Occupation statistics and fluctuations of a mode and of a cell

1. Premises and conventions

Consider an ideal gas of identical quantum particles in equilibrium with a reservoir of temperature T and chemical potential μ. Its one-particle energy eigenstates are called modes and are labelled i. Two spin orientations of one orbital count as two modes. The energies εᵢ and μ are measured from a common zero, k is the Boltzmann constant, and ln is the natural logarithm. A bar denotes a mean and Var a variance.

Because the particles do not interact, a many-particle state is specified by the occupation numbers nᵢ, and its energy is Σᵢ nᵢεᵢ. For bosons nᵢ = 0, 1, 2, …; for fermions nᵢ = 0 or 1. A sign η covers both cases: η = +1 for bosons and η = −1 for fermions. For bosons μ lies below every εᵢ, and the grand partition function Ξ is taken to be finite.

The grand canonical probability of a set of occupation numbers is

P({nᵢ}) = (1/Ξ) exp[Σᵢ nᵢ(μ − εᵢ)/kT] = (1/Ξ) ∏ᵢ xᵢ^nᵢ, with xᵢ = exp[(μ − εᵢ)/kT].   (1)

The allowed values of one occupation number do not depend on the others. The sum over all states therefore factorises, Ξ = ∏ᵢ Zᵢ with Zᵢ = Σₙ xᵢⁿ. Summing (1) over all modes but one cancels their factors and leaves

Pᵢ(n) = xᵢⁿ/Zᵢ.   (2)

The joint probability is the product of these factors, so the occupation numbers of different modes are statistically independent.

2. The distribution of a single mode

Drop the index i. For bosons 0 < x < 1, and the geometric series gives Z = 1/(1 − x). For fermions the sum has two terms, Z = 1 + x. Both results are contained in

Z = (1 − ηx)^(−η).   (3)

Since x dxⁿ/dx = n xⁿ, the mean occupation is

n̄ = Σₙ n xⁿ/Z = x d ln Z/dx = x/(1 − ηx) = 1/{exp[(ε − μ)/kT] − η}.   (4)

These are the Bose–Einstein and Fermi–Dirac occupations. Solving (4) for x gives

x = n̄/(1 + ηn̄),  1 − ηx = 1/(1 + ηn̄).   (5)

Substitution in (2) expresses the whole distribution through its mean:

Bose: P(n) = (1 − x)xⁿ = n̄ⁿ/(1 + n̄)^(n+1), n = 0, 1, 2, …   (6)

Fermi: P(1) = n̄, P(0) = 1 − n̄.   (7)

The first is a geometric distribution and the second a Bernoulli distribution. In the Bose case P(n + 1)/P(n) = x < 1, so n = 0 is the most probable occupation whatever the mean.

3. Fluctuation and response

Let N be the particle number of any system whose grand partition function has the form

Z(μ) = Σ_N W_N exp(Nμ/kT),   (8)

where the weights W_N depend on temperature and on the energy levels but not on μ. Inside the region of convergence this power series in exp(μ/kT) may be differentiated term by term. At fixed T and fixed levels,

kT ∂Z/∂μ = Σ_N N W_N exp(Nμ/kT) = Z N̄,

(kT)² ∂²Z/∂μ² = Σ_N N² W_N exp(Nμ/kT) = Z × (mean of N²).

Differentiating N̄ = (kT/Z) ∂Z/∂μ once more by the quotient rule gives

kT ∂N̄/∂μ = (kT)²(1/Z) ∂²Z/∂μ² − [(kT/Z) ∂Z/∂μ]² = (mean of N²) − N̄² = Var N.   (9)

The variance of the particle number is thus kT times the response of its mean to the chemical potential.

For one mode, ∂x/∂μ = x/kT, so kT ∂/∂μ acts as x d/dx. From (4),

Var n = x d/dx [x/(1 − ηx)] = x [(1 − ηx) + ηx]/(1 − ηx)² = x/(1 − ηx)².

By (5), x/(1 − ηx) = n̄ and 1/(1 − ηx) = 1 + ηn̄. Hence

Var n = kT ∂n̄/∂μ = n̄(1 + ηn̄).   (10)

The Fermi case can be checked without differentiation. Since n is 0 or 1, n² = n, and the variance is n̄ − n̄².

4. A cell of G equivalent modes

Now take a cell of G modes with the same energy ε, and let N be the total number of particles in it. Every assignment of N particles to the cell has the same weight x^N, so P(N) requires a count of assignments.

For bosons an assignment is a row of N particle marks and G − 1 separators. Choosing the places of the marks gives the binomial coefficient C(G + N − 1, N). For fermions one chooses which N of the G modes are filled, in C(G, N) ways. The partition function of the cell is the product of G equal factors, Z_G = (1 − ηx)^(−ηG). Therefore

Bose: P(N) = C(G + N − 1, N) x^N (1 − x)^G = C(G + N − 1, N) n̄^N/(1 + n̄)^(G+N), N = 0, 1, 2, …   (11)

Fermi: P(N) = C(G, N) x^N/(1 + x)^G = C(G, N) n̄^N (1 − n̄)^(G−N), N = 0, …, G.   (12)

These are a negative binomial and a binomial distribution. For G = 1 they reduce to (6) and (7).

The mean is N̄ = Gn̄. By independence the variances of the modes add, so Var N = Gn̄(1 + ηn̄). Written with N̄,

Var N = kT ∂N̄/∂μ = N̄(1 + ηN̄/G).   (13)

Division by N̄² gives the relative fluctuation

Var N/N̄² = 1/N̄ + η/G.   (14)

At given mean, Bose statistics adds 1/G to the term 1/N̄ and Fermi statistics subtracts it.

The requirement of equal energies enters (13) in a definite way. If G modes have different means n̄ᵢ with sum N̄, addition of (10) gives Var N = N̄ + η Σᵢ n̄ᵢ². The sum of squares is split by

Σᵢ n̄ᵢ² = N̄²/G + Σᵢ (n̄ᵢ − N̄/G)²,

which follows on expanding the last square. Hence

Var N = N̄(1 + ηN̄/G) + η Σᵢ (n̄ᵢ − N̄/G)².   (15)

At fixed G and N̄, a spread of the mean occupations raises the Bose variance and lowers the Fermi variance relative to a cell of equivalent modes.

5. The Poisson limit

Let G grow while N̄ = λ is held fixed, so that n̄ = λ/G tends to zero. Writing the binomial coefficients in (11) and (12) as products brings both distributions into the form

P(N) = (λ^N/N!) [∏ⱼ (1 + ηj/G)] (1 + ηλ/G)^(−ηG−N),   (16)

where j runs from 0 to N − 1 and the product is 1 for N = 0. For fermions G > λ.

At fixed N the product has a fixed number of factors, and each tends to 1. The factor (1 + ηλ/G)^(−N) also tends to 1. For the remaining power,

ln[(1 + ηλ/G)^(−ηG)] = −ηG ln(1 + ηλ/G) → −η²λ = −λ.

Thus

P(N) → λ^N e^(−λ)/N!,   (17)

for bosons and fermions alike, and (13) gives Var N → λ.

Growth of G alone is not sufficient. If G grows at fixed n̄ > 0 instead, (13) gives Var N/N̄ = 1 + ηn̄ for every G, and this ratio does not approach the Poisson value 1. The Poisson limit is a limit of small occupation per mode.

6. An interface trap as a Fermi mode

Consider a model electron trap at the Si/SiO₂ interface. It is neutral when empty and can bind one electron in either of two spin states, each with energy εₜ. Repulsion is taken to exclude a second electron. The silicon acts as the reservoir, with Fermi level μ.

Two independent spin modes would have the partition function (1 + x)² = 1 + 2x + x², where x = exp[(μ − εₜ)/kT]. Excluding double occupation removes x² and leaves

Zₜ = 1 + 2x.   (18)

The trap is therefore not a pair of ideal-gas modes. Its total occupation nevertheless has two values, 0 and 1, with weights 1 and 2x. This is the distribution of one Fermi mode whose energy is

ε* = εₜ − kT ln 2,   (19)

because exp[(μ − ε*)/kT] = 2x. The probability that the trap is filled is

f = 2x/(1 + 2x) = 1/{exp[(ε* − μ)/kT] + 1}.   (20)

Equation (9) applies because the weights 1 and 2 exp(−εₜ/kT) do not contain μ. It gives a variance f(1 − f) = kT ∂f/∂μ, with T and εₜ held fixed in the derivative.

For G such traps that do not influence one another, the number N of trapped electrons has the binomial distribution (12) with n̄ replaced by f. Its mean is Gf and its variance is Gf(1 − f).

7. From occupation to random telegraph noise

Let an empty trap capture an electron at the constant rate 1/τ_c, and let a filled trap emit it at the constant rate 1/τ_e. Constant exit rates make the dwell times exponentially distributed, with mean τ_c in the empty state and τ_e in the filled state. The probability p(t) of finding the trap filled obeys

dp/dt = (1 − p)/τ_c − p/τ_e.   (21)

In equilibrium the right side vanishes at p = f, so

f = τ_e/(τ_c + τ_e),  τ_c/τ_e = (1 − f)/f = exp[(ε* − μ)/kT].   (22)

With 1/τ = 1/τ_c + 1/τ_e, the solution of (21) is p(t) = f + [p(0) − f] exp(−t/τ). The product n(0)n(t) contributes when the trap is filled at both times. Its mean is f times the solution with p(0) = 1. Subtracting f² gives the correlation function

K(t) = f{f + (1 − f) exp(−t/τ)} − f² = f(1 − f) exp(−t/τ), t ≥ 0.   (23)

Define the one-sided power spectrum at frequency ν ≥ 0 by S(ν) = 4∫₀^∞ K(t) cos(2πνt) dt. The cosine integral yields

S(ν) = 4f(1 − f)τ/[1 + (2πντ)²].   (24)

Substituting y = 2πντ and using ∫₀^∞ dy/(1 + y²) = π/2,

∫₀^∞ S(ν) dν = f(1 − f).   (25)

The total noise power is the equilibrium variance of the occupation. Statistics fixes this area and the ratio τ_c/τ_e; the time scale τ requires a rate as further input.

To express the noise as a gate voltage, hold the silicon band bending fixed. This keeps εₜ − μ and the silicon charge independent of N. Let the gate have area A, and let the oxide have thickness d and relative permittivity κ. Spread the trapped charge −qN uniformly over A, where q > 0 is the elementary charge. Charge neutrality then requires an additional gate charge qN. The oxide capacitance is C_ox = ε₀κA/d, where ε₀ is the vacuum permittivity, so the required gate voltage changes by

ΔV = qN/C_ox.   (26)

Its standard deviation for G equivalent, independent traps is

σ_V = (q/C_ox) √[Gf(1 − f)].   (27)

8. Numerical illustration: traps under a small gate

Take a model interface at 300 K. The silicon band gap is 1.12 eV (300 K; compiled value, Wing 2021), and this bulk gap is used at the interface. The trap level is assumed to lie 0.25 eV below the conduction band edge, and the Fermi level is assumed to lie 0.82 eV above the valence band edge, both at the interface. Then

εₜ − μ = 1.12 − 0.25 − 0.82 = 0.0500 eV.

Equation (20) gives f = 0.224. The occupation variance of one trap is f(1 − f) = 0.174. By (22), τ_c/τ_e = 3.46, so the mean empty time exceeds the mean filled time. For an assumed emission time τ_e = 10 ms, the capture time is τ_c = 34.6 ms and the correlation time is τ = 7.76 ms.

Let the gate measure 100 nm by 50 nm and cover an assumed number G = 10 of equivalent, independent traps. The mean number of trapped electrons is N̄ = 2.24, and its variance is N̄(1 − N̄/G) = 1.74. A Poisson distribution with the same mean would have variance 2.24. The first probabilities of the two distributions are:

N = 0: binomial 0.0789, Poisson 0.106
N = 1: binomial 0.228, Poisson 0.238
N = 2: binomial 0.297, Poisson 0.267
N = 3: binomial 0.229, Poisson 0.200

The binomial distribution gives less weight to N = 0 and more to N = 2 than the Poisson distribution.

For an oxide thickness of 2 nm and an assumed relative permittivity κ = 3.9, one trapped electron changes the required gate voltage by q/C_ox = 1.86 mV. Equation (27) gives σ_V = 2.45 mV for the 10 traps. Poisson statistics with the same mean would give 2.78 mV. The ratio of the two standard deviations is √(1 − f) = 0.881, the reduction caused by the restriction of each trap to at most one electron. These voltages and times are results of the model with its assumed parameters.

The Fermi level μ at the interface is varied in the figure, which shows σ_V and the Poisson value for the same mean, with T = 300 K, G = 10, the trap level 0.25 eV below the conduction band edge, and the gate and oxide held fixed as above. The two curves merge at low μ, where the traps are almost empty. As μ rises, σ_V passes through a maximum of 2.93 mV at μ = ε*, where f = 1/2, and then falls as the traps fill, while the Poisson value continues to rise and levels off.

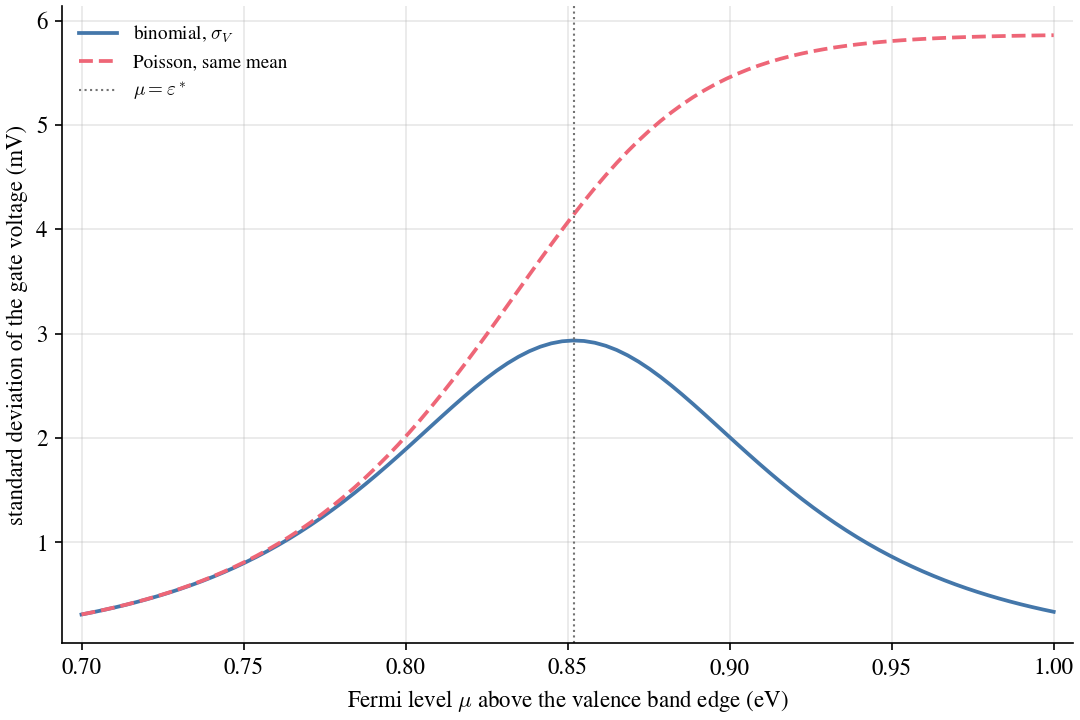

